**Reduction energy of Cr2O3 from limiting dew points**

Hydrogen reduces Cr2O3 by the reaction

⅓ Cr2O3(s) + H2(g) → ⅔ Cr(s) + H2O(g).

Let g be its standard Gibbs energy per mole of H2. The solids are pure, and the gas is an ideal mixture of H2 and H2O at total pressure P. The limiting dew point Td is the temperature at which ice is in equilibrium, at the same P, with the gas that is in reaction equilibrium at the process temperature T. All temperatures are absolute.

**Problem**

The following dew points were made for this exercise and rounded to the nearest half kelvin:

T = 1200 K: Td = 233.5 K
T = 1300 K: Td = 242.5 K
T = 1400 K: Td = 251.0 K

Each Td has an independent standard uncertainty u = 0.5 K, T is free of error, and P = 100 kPa. For ice, assume a vapour pressure p₀ = 600 Pa at T₀ = 273 K and a constant molar sublimation enthalpy L = 51 kJ/mol.

(a) Infer h and s in g = h − Ts by unweighted least squares, with their standard uncertainties.
(b) Find the change in the calculated Td at 1300 K when g carries an error e = +2 kJ/mol.

**Solution**

(a) With the volume of ice neglected against that of its vapour, the Clausius–Clapeyron equation gives the mole fraction of water:

x = (p₀/P) exp[(L/R)(1/T₀ − 1/Td)].

The reaction leaves the number of gas molecules unchanged, so P cancels from the equilibrium constant:

x/(1 − x) = exp(−g/RT), hence g = −RT ln[x/(1 − x)].

In order of rising T, the data give g₁ = 89.0, g₂ = 85.8 and g₃ = 82.5 kJ/mol.

For temperatures T₂ − D, T₂ and T₂ + D, least squares yields

s = (g₁ − g₃)/(2D), ḡ = (g₁ + g₂ + g₃)/3, h = ḡ + T₂s.

Thus s = 32.5 J/(mol K) and h = 128 kJ/mol.

For the errors, dx/dTd = xL/(RTd²) and dg/dx = −RT/[x(1 − x)]. Their product is

dg/dTd = −LT/[(1 − x)Td²].

To first order, each gᵢ therefore has the standard uncertainty σᵢ = LTᵢu/[(1 − xᵢ)Tdᵢ²]. Since the errors are independent,

σ(s) = √(σ₁² + σ₃²)/(2D),
σ(h) = √[(⅓ + T₂/2D)²σ₁² + σ₂²/9 + (⅓ − T₂/2D)²σ₃²].

The values are σ(s) = 3.99 J/(mol K) and σ(h) = 5.19 kJ/mol. At T₂ the fitted line passes through ḡ = 85.8 kJ/mol, whose uncertainty √(σ₁² + σ₂² + σ₃²)/3 = 0.326 kJ/mol is smaller than σ(h), because the error of the slope does not enter there.

(b) Inverting the derivative gives, to first order in e,

δTd = −(1 − x)Td²e/(LT).

For x → 0 its magnitude tends to Td²|e|/(LT). The fitted ḡ corresponds to x = 3.58 × 10⁻⁴ and Td = 242.6 K, so that δTd = −1.77 K. Recalculating Td with ḡ + e, without linearisation, gives a change of −1.76 K.

The negative sign means that an overestimated g lowers the calculated limit: the calculation then demands a drier gas than the equilibrium requires.

Does the same error in g matter equally at other process temperatures? The plot shows the limiting dew point Td against T at P = 100 kPa, calculated with the fitted g = h − Ts and with g + e for e = +2 kJ/mol, together with the three data. The fitted curve follows the data, and the curve with the error lies below it by nearly the same amount over the whole range.

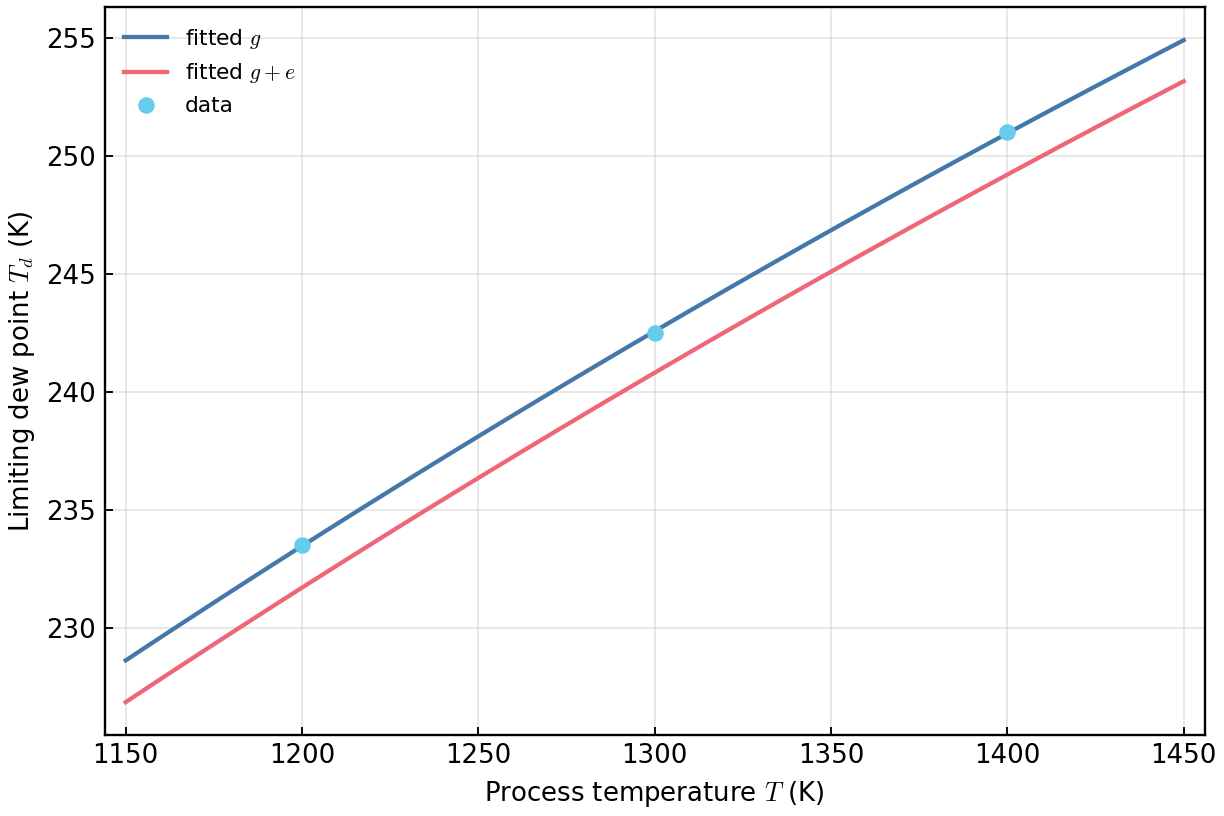

